Dear colleague,

If the potential energy $\lambda r$ is added to that of a hydrogen atom, the ground level in atomic units becomes

$$E_{1s}=-\frac12+\frac32\lambda-\frac32\lambda^2+\frac{27}{4}\lambda^3+O(\lambda^4),\qquad \lambda\to0^+ . \tag{1}$$

I will derive this for you twice, each time without an infinite sum over bound states or an integral over the continuum. The first route uses the Lie algebra so(2,1) to turn the radial equation into a banded matrix problem. The second uses a sum rule for the moments of $r$ and constructs no wave function. Afterwards I set out the premises of each.

## The problem

Take a spinless, nonrelativistic electron bound to a fixed point charge $+e$. Add the potential energy $fr$, where $r$ is the distance from the nucleus and $f$ is a positive constant. I measure lengths in Bohr radii $a_0$ and energies in hartrees $E_h$, so that $\lambda=fa_0/E_h$. In your units, $\lambda=1$ is a slope of 514 eV/nm.

The perturbation is spherically symmetric, so the orbital quantum number $l$ is conserved. Write the wave function as $u(r)/r$ times a spherical harmonic and abbreviate $L=l(l+1)$. The radial equation is

$$Hu=\left[-\frac12\frac{d^2}{dr^2}+\frac{L}{2r^2}-\frac1r+\lambda r\right]u=Eu , \tag{2}$$

with $u\propto r^{l+1}$ at the origin and $u\to0$ at infinity. I follow one level, with principal quantum number $n$ at $\lambda=0$, and write its series as $E=\sum_k E_k\lambda^k$. The subscript on $E_k$ is the order of perturbation theory.

## First route: the algebra so(2,1)

### Multiplying by r and scaling

For a negative energy, define a positive number $\nu$ and a scaled radius $x$ by

$$E=-\frac{1}{2\nu^2},\qquad r=\nu x .$$

Multiply $(H-E)u=0$ by $\nu r$. The Coulomb term becomes the constant $-\nu$, the energy term becomes $x/2$, and the equation reads

$$\left[\frac12\left(-x\frac{d^2}{dx^2}+\frac Lx\right)+\frac x2+g\,x^2\right]u=\nu u,\qquad g=\lambda\nu^3 . \tag{3}$$

I treat $g$ as an independent parameter and find the eigenvalue $\nu(g)$. The pair $\lambda=g/\nu^3$, $E=-1/(2\nu^2)$ then gives $E(\lambda)$ in parametric form.

### The generators

Introduce the operators

$$A=-x\frac{d^2}{dx^2}+\frac Lx,\qquad D=x\frac{d}{dx}.$$

Applying them to a function and using the product rule gives

$$[D,x]=x,\qquad [D,A]=-A,\qquad [A,x]=-2D .$$

Now form the combinations

$$T_1=\tfrac12(A-x),\qquad T_2=-iD,\qquad T_3=\tfrac12(A+x).$$

The three commutators above become

$$[T_1,T_2]=-iT_3,\qquad [T_2,T_3]=iT_1,\qquad [T_3,T_1]=iT_2 ,$$

which define so(2,1). The scaled radius is itself an element of the algebra,

$$x=T_3-T_1 ,$$

and equation (3) takes the form

$$(T_3+gW)\,u=\nu u,\qquad W=x^2=(T_3-T_1)^2 . \tag{4}$$

Because I multiplied the equation by $r$, the scalar product must carry the compensating weight:

$$\langle v|w\rangle=\int_0^\infty v^*(x)\,w(x)\,\frac{dx}{x}.$$

Integration by parts shows that $T_1$, $T_2$ and $T_3$ are symmetric in this product for functions that behave as $x^{l+1}$ at the origin and decay exponentially.

The Casimir operator is $C=T_3^2-T_1^2-T_2^2=\tfrac12(Ax+xA)+D^2$. Acting on a function $w$, its two parts give

$$\tfrac12(Ax+xA)w=-x^2w''-xw'+Lw,\qquad D^2w=x^2w''+xw' .$$

The derivatives cancel in the sum, and therefore $C=l(l+1)$.

### The spectrum of T₃

The operators $T_\pm=T_1\pm iT_2=T_3-x\pm D$ are adjoints of each other. The commutators and the Casimir value give

$$[T_3,T_\pm]=\pm T_\pm,\qquad T_\mp T_\pm=T_3^2\pm T_3-L .$$

Thus $T_\pm$ shifts an eigenvalue of $T_3$ by $\pm1$. A lowest state, with eigenvalue $m$, is annihilated by $T_-$. This requires $m(m-1)=l(l+1)$ and $(m-x-D)w=0$, whose solution is $w=x^me^{-x}$. Of the two roots $m=l+1$ and $m=-l$, the condition at the origin selects $m=l+1$.

Each application of $T_+$ raises by one the degree of the polynomial that multiplies $x^{l+1}e^{-x}$. States with different eigenvalues are orthogonal, which identifies these polynomials as the associated Laguerre polynomials $\mathcal L^{(2l+1)}_{m-l-1}(2x)$. The normalised states $|m\rangle$ are the functions

$$\phi_m(x)=\sqrt{\frac{(m-l-1)!}{(m+l)!}}\;(2x)^{l+1}e^{-x}\,\mathcal L^{(2l+1)}_{m-l-1}(2x),$$

with $T_3|m\rangle=m|m\rangle$ and $m=l+1,l+2,\dots$ By the completeness of the Laguerre polynomials they form a basis, so $T_3$ has a purely discrete spectrum. At $g=0$ equation (4) gives $\nu=n$, an integer, and hence the Bohr energies $E_0=-1/(2n^2)$.

The squared norm of $T_+|m\rangle$ follows from $T_-T_+$. With the signs of $\phi_m$ above,

$$T_+|m\rangle=b_m|m+1\rangle,\qquad T_-|m\rangle=b_{m-1}|m-1\rangle,\qquad b_m=\sqrt{m(m+1)-L}.$$

The value $b_l=0$ closes the ladder at the bottom. Since $T_1=\tfrac12(T_++T_-)$, the radius is tridiagonal:

$$x|m\rangle=m|m\rangle-\tfrac12b_m|m+1\rangle-\tfrac12b_{m-1}|m-1\rangle . \tag{5}$$

Applying (5) twice gives the real symmetric matrix $W$, whose nonzero elements on and below the diagonal are

$$W_{mm}=\frac{3m^2-L}{2},\qquad W_{m+1,m}=-\frac{2m+1}{2}\,b_m,\qquad W_{m+2,m}=\frac{b_mb_{m+1}}{4}. \tag{6}$$

### Finitely many states at each order

Expand $\nu=n+\sum_{k\ge1}\nu_kg^k$ and $|u\rangle=\sum_{k\ge0}g^k|\chi_k\rangle$, with $|\chi_0\rangle=|n\rangle$ and $\langle n|\chi_k\rangle=0$ for $k\ge1$. The terms of order $g^k$ in (4) are

$$(T_3-n)|\chi_k\rangle=-W|\chi_{k-1}\rangle+\sum_{j=1}^{k}\nu_j|\chi_{k-j}\rangle . \tag{7}$$

Projection on $\langle n|$, and then on $\langle m|$ with $m\ne n$, gives

$$\nu_k=\langle n|W|\chi_{k-1}\rangle,\qquad \langle m|\chi_k\rangle=\frac{\langle m|W|\chi_{k-1}\rangle-\sum_{j=1}^{k-1}\nu_j\langle m|\chi_{k-j}\rangle}{n-m}.$$

The denominators are integers, and $W$ changes the label $m$ by at most two. By induction, $|\chi_k\rangle$ lies in the span of the states with $|m-n|\le2k$, so every coefficient $\nu_k$ is a finite sum.

The same argument covers any polynomial perturbation. A term $\lambda r^p$, with $p$ a positive integer, enters (3) as $\lambda\nu^{p+2}x^{p+1}$, and by (5) it changes $m$ by at most $p+1$. For a polynomial of degree $p$, the correction of order $k$ is therefore confined to $|m-n|\le k(p+1)$.

For the linear perturbation the first coefficient is $\nu_1=W_{nn}=(3n^2-L)/2$. The second is $\nu_2=\sum_{m\ne n}W_{mn}^2/(n-m)$, which has at most four terms:

$$\nu_2=\frac{(2n-1)^2b_{n-1}^2-(2n+1)^2b_n^2}{4}+\frac{b_{n-2}^2b_{n-1}^2-b_n^2b_{n+1}^2}{32}.$$

Terms that would refer to states below the ladder contain the factor $b_l^2=0$ and drop out. On inserting $b_m^2=m(m+1)-L$, the first fraction becomes $-4n^3-n/2+2nL$ and the second becomes $-n^3/4-n/8+nL/4$. Their sum is

$$\nu_2=-\frac n8\left(34n^2+5-18L\right). \tag{8}$$

The third coefficient can be obtained from $|\chi_1\rangle$. Using (7) for $k=1$ and then for $k=2$,

$$\nu_3=\langle n|W|\chi_2\rangle=-\langle\chi_1|(T_3-n)|\chi_2\rangle=\langle\chi_1|(W-\nu_1)|\chi_1\rangle .$$

### The ground state

For $n=1$ and $l=0$, the states $|1\rangle$, $|2\rangle$, $|3\rangle$ suffice through third order. In that block, (6) gives

$$W=\begin{pmatrix}\frac32&-\frac{3}{\sqrt2}&\frac{\sqrt3}{2}\\[2pt]-\frac{3}{\sqrt2}&6&-\frac{5\sqrt6}{2}\\[2pt]\frac{\sqrt3}{2}&-\frac{5\sqrt6}{2}&\frac{27}{2}\end{pmatrix},\qquad |\chi_1\rangle=\frac{3}{\sqrt2}|2\rangle-\frac{\sqrt3}{4}|3\rangle .$$

The coefficients are then

$$\nu_1=\frac32,\qquad \nu_2=-\frac92-\frac38=-\frac{39}{8},$$

$$\nu_3=\frac92\left(6-\frac32\right)+\frac{3}{16}\left(\frac{27}{2}-\frac32\right)+2\cdot\frac{3}{\sqrt2}\cdot\frac{\sqrt3}{4}\cdot\frac{5\sqrt6}{2}=\frac{135}{4}.$$

### Returning from g to λ

It remains to eliminate $g$ from $g=\lambda\,\nu(g)^3$. Let $[g^k]$ denote the coefficient of $g^k$ in a series. The Lagrange inversion theorem, valid for formal power series with $\nu(0)\neq0$, states that for a series $G(g)$ and $k\ge1$,

$$[\lambda^k]\,G=\frac1k\,[g^{k-1}]\,G'(g)\,\nu(g)^{3k}.$$

For $G=-1/(2\nu^2)$ we have $G'\nu^{3k}=\nu'\nu^{3k-3}$, which is the derivative of $\nu^{3k-2}/(3k-2)$. Hence

$$E_k=\frac{1}{3k-2}\,[g^k]\,\nu(g)^{3k-2}.$$

The first three cases are

$$E_1=\nu_1,\qquad E_2=n^3\nu_2+\tfrac32n^2\nu_1^2,\qquad E_3=n^6\nu_3+6n^5\nu_1\nu_2+5n^4\nu_1^3 .$$

With (8), the terms in $n^4L$ cancel from $E_2$, and for any level

$$E_1=\frac{3n^2-L}{2},\qquad E_2=-\frac{n^2}{8}\left(7n^4+5n^2-3L^2\right). \tag{9}$$

For the ground state,

$$E_1=\frac32,\qquad E_2=-\frac{39}{8}+\frac{27}{8}=-\frac32,\qquad E_3=\frac{135}{4}-9\cdot\frac{39}{8}+5\cdot\frac{27}{8}=\frac{27}{4}.$$

These are the coefficients in (1).

## Second route: a sum rule for the moments

### The sum rule

Return to equation (2) in the unscaled radius. Choose $u$ real, with $\int_0^\infty u^2dr=1$, and define the density $\rho=u^2$ and its moments

$$M_s=\int_0^\infty r^s\rho\,dr .$$

The radial equation can be written as

$$u''=Qu,\qquad Q=\frac{L}{r^2}-\frac2r+2\lambda r-2E .$$

Then $\rho'=2uu'$ and $\rho''=2u'^2+2Q\rho$. One more differentiation removes $u'$ and leaves a linear equation for the density:

$$\rho'''=4Q\rho'+2Q'\rho .$$

Multiply by $r^{s+1}$, with $s$ a non-negative integer, and integrate by parts until no derivative acts on $\rho$. At the origin $\rho\propto r^{2l+2}$, so the boundary terms vanish at least as fast as $r^{s+2l+1}$. At infinity they vanish because the bound state decays at least exponentially. What remains is

$$(s+1)s(s-1)M_{s-2}=\int_0^\infty\left[4(s+1)r^sQ+2r^{s+1}Q'\right]\rho\,dr .$$

Inserting $Q$ turns the right side into

$$4sL\,M_{s-2}-4(2s+1)M_{s-1}+4(2s+3)\lambda M_{s+1}-8(s+1)E\,M_s .$$

After division by four we have the sum rule

$$-2(s+1)E\,M_s=(2s+1)M_{s-1}-c_sM_{s-2}-(2s+3)\lambda M_{s+1}, \tag{10}$$

where

$$c_s=s\left[L-\frac{s^2-1}{4}\right].$$

No expansion in $\lambda$ has been made in (10).

### Closing the system

A second relation between the energy and the moments comes from the Hellmann–Feynman theorem. For a normalised eigenfunction that is differentiable in $\lambda$, it gives

$$\frac{dE}{d\lambda}=M_1 .$$

Expand each moment as $M_s=\sum_kM_{s,k}\lambda^k$. Normalisation and the Hellmann–Feynman relation become

$$M_{0,k}=\delta_{k0},\qquad E_{k+1}=\frac{M_{1,k}}{k+1}. \tag{11}$$

Since $c_0=0$, the case $s=0$ of (10) is the virial theorem, $M_{-1}=-2E+3\lambda M_1$. Together with (11) it gives

$$M_{-1,k}=(3k-2)E_k .$$

For $s\ge1$, take the Bohr energy $E_0=-1/(2n^2)$ as known and collect the terms of order $\lambda^k$ in (10):

$$\frac{s+1}{n^2}M_{s,k}=(2s+1)M_{s-1,k}-c_sM_{s-2,k}-(2s+3)M_{s+1,k-1}+2(s+1)\sum_{j=1}^{k}E_jM_{s,k-j}. \tag{12}$$

Coefficients with a negative order index are zero. The right side contains lower moments of the same order, moments of lower order, and the energies up to $E_k$. You can therefore solve (12) by running upward in $s$ at fixed $k$, reading off $E_{k+1}$ from (11), and passing to the next $k$. To reach $E_K$ you need the moments with $s\ge1$ and $s+k\le K$, which are $K(K+1)/2$ in number.

This finiteness also extends to polynomials. With $\lambda r^p$ in place of $\lambda r$, the last term of (10) becomes $-(2s+2+p)\lambda M_{s+p}$, and $dE/d\lambda=M_p$. Each step down in order raises the required moment index by at most $p$, so $E_K$ follows from the moments with $s\le p(K-k)$.

### Any level through second order

For the linear perturbation we need $c_1=L$, $c_2=2L-\tfrac32$ and $M_{-1,0}=1/n^2$. At $k=0$, the cases $s=1$ and $s=2$ of (12) are

$$\frac{2}{n^2}M_{1,0}=3-\frac{L}{n^2},\qquad \frac{3}{n^2}M_{2,0}=5M_{1,0}-2L+\frac32 .$$

Their solutions are

$$M_{1,0}=E_1=\frac{3n^2-L}{2},\qquad M_{2,0}=\frac{n^2}{2}\left(5n^2+1-3L\right).$$

At $k=1$ and $s=1$, with $M_{-1,1}=E_1$,

$$\frac{2}{n^2}M_{1,1}=-LE_1-5M_{2,0}+4E_1^2=-\frac12\left(7n^4+5n^2-3L^2\right).$$

Since $E_2=M_{1,1}/2$, both formulas in (9) are recovered.

### The ground state through third order

Set $n=1$ and $L=0$, so that $c_1=0$, $c_2=-\tfrac32$ and $c_3=-6$. Six moments are required. At order zero,

$$2M_{1,0}=3,\qquad 3M_{2,0}=5M_{1,0}+\tfrac32=9,\qquad 4M_{3,0}=7M_{2,0}+6M_{1,0}=30 .$$

Thus $M_{1,0}=\tfrac32$, $M_{2,0}=3$ and $M_{3,0}=\tfrac{15}{2}$, and (11) gives $E_1=\tfrac32$. At order one,

$$2M_{1,1}=-5M_{2,0}+4E_1M_{1,0}=-6,$$

$$3M_{2,1}=5M_{1,1}-7M_{3,0}+6E_1M_{2,0}=-\tfrac{81}{2}.$$

Thus $M_{1,1}=-3$ and $M_{2,1}=-\tfrac{27}{2}$, and $E_2=-\tfrac32$. At order two,

$$2M_{1,2}=-5M_{2,1}+4\left(E_1M_{1,1}+E_2M_{1,0}\right)=\tfrac{81}{2}.$$

Thus $M_{1,2}=\tfrac{81}{4}$ and $E_3=\tfrac{27}{4}$, which completes the second derivation of (1).

## Consequences and a numerical comparison

Equation (9) depends on $l$, so the perturbation lifts the degeneracy within a shell. For $n=2$ the pair $(E_1,E_2)$ is $(6,-66)$ for $2s$ and $(5,-60)$ for $2p$. The splitting you would have to resolve is

$$E_{2s}-E_{2p}=\lambda-6\lambda^2+O(\lambda^3).$$

To compare (1) with a calculation that makes no expansion in $\lambda$, take $x=r$ and use the first 20 functions $\phi_m(r)$ with $l=0$ as a Rayleigh–Ritz basis. Since $rH=T_3-\tfrac12x-1+\lambda W$, the vector $\mathbf v$ of expansion coefficients satisfies

$$\left(T_3-\tfrac12x-1+\lambda W\right)\mathbf v=E\,x\,\mathbf v ,$$

with the matrices (5) and (6). The lowest eigenvalue $E_R$ is an upper bound on the ground energy. In the table, $E_P$ is the cubic polynomial in (1), and energies are in hartrees.

| $\lambda$ | $E_R$ | $E_P$ | $(E_R-E_P)/\lambda^4$ |
|---|---|---|---|
| 0.005 | -0.49253669 | -0.49253666 | -47.4 |
| 0.02 | -0.47055270 | -0.47054600 | -41.9 |
| 0.05 | -0.42811997 | -0.42790625 | -34.2 |
| 0.1 | -0.36090008 | -0.35825000 | -26.5 |

Enlarging the basis to 30 functions changes each $E_R$ by less than one part in $10^{11}$. In all four rows $E_R$ lies below $E_P$ by less than $50\lambda^4$. At $\lambda=$ 0.02, a slope of 10.3 eV/nm, the cubic polynomial raises the ground level by 801 meV and differs from the Ritz value by 0.18 meV.

The strength $\lambda$ runs along the horizontal axis of the figure, which shows on logarithmic scales how far the ground-state series (1), cut off after first, second and third order, lies from $E_R$. At small $\lambda$ the curves approach straight lines of slopes 2, 3 and 4, so each added term gains one power of $\lambda$. At the right-hand end you can see this advantage disappear, and the cubic polynomial is no longer the closest of the three.

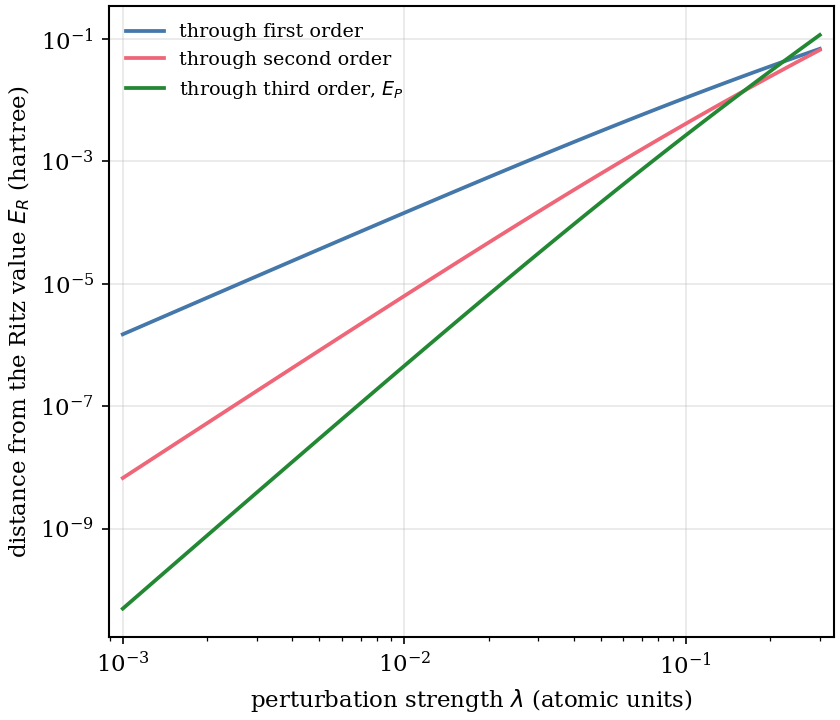

## What each route assumes

**Both routes** assume the Hamiltonian (2), the regular behaviour at the origin, a fixed $l$ and $\lambda>0$. The potential then grows without bound at large $r$, so the spectrum is discrete. At fixed $l$ each level is simple, because the regular solution is unique up to a factor. This is why the degeneracy of hydrogen in $l$ calls for no degenerate perturbation theory. In both routes the finiteness of each order rests on the polynomial form of the perturbation.

**The algebraic route** assumes $E<0$, so that the scale $\nu$ is real; for a given level this holds at sufficiently small $\lambda$. It uses the weighted scalar product and the completeness of the Laguerre polynomials. It takes $T_3+gW$ to be the self-adjoint operator defined by its positive quadratic form. The Bohr spectrum is one of its results.

These premises also justify the remainder in (1). Truncate the series for $|u\rangle$ and $\nu$ at order $K$ and insert them in (4). By (7), the residual is a polynomial in $g$ that starts at $g^{K+1}$. Its coefficients are finite combinations of basis states, so its norm is $O(g^{K+1})$, while the truncated vector has norm at least one. By the spectral theorem, an eigenvalue lies within $O(g^{K+1})$ of the truncated series for $\nu$.

Since $W$ is positive, the min–max principle places each ordered eigenvalue between its unperturbed value $m$ and $m+O(g)$. The eigenvalue just found is therefore the one that starts from $n$. Finally, $g=n^3\lambda+O(\lambda^2)$, so the error in the energy is $O(\lambda^{K+1})$. This is a statement about fixed $K$ as $\lambda\to0^+$, and it requires no convergence of the infinite series.

**The moment route** takes the Bohr energy as an input, since the recursion (12) does not itself restrict $n$ to integers. It assumes that the boundary terms vanish, which the regular behaviour at the origin and the decay at infinity ensure for $s\ge0$. It assumes that the normalised eigenfunction is differentiable in $\lambda$, as the Hellmann–Feynman theorem requires. It also assumes that each moment used has an asymptotic expansion in powers of $\lambda$ as $\lambda\to0^+$. Under these premises, and with no basis or completeness relation, it gives you the same energy coefficients together with the expansion of the mean radius, which for the ground state is

$$M_1=\frac32-3\lambda+\frac{81}{4}\lambda^2+O(\lambda^3).$$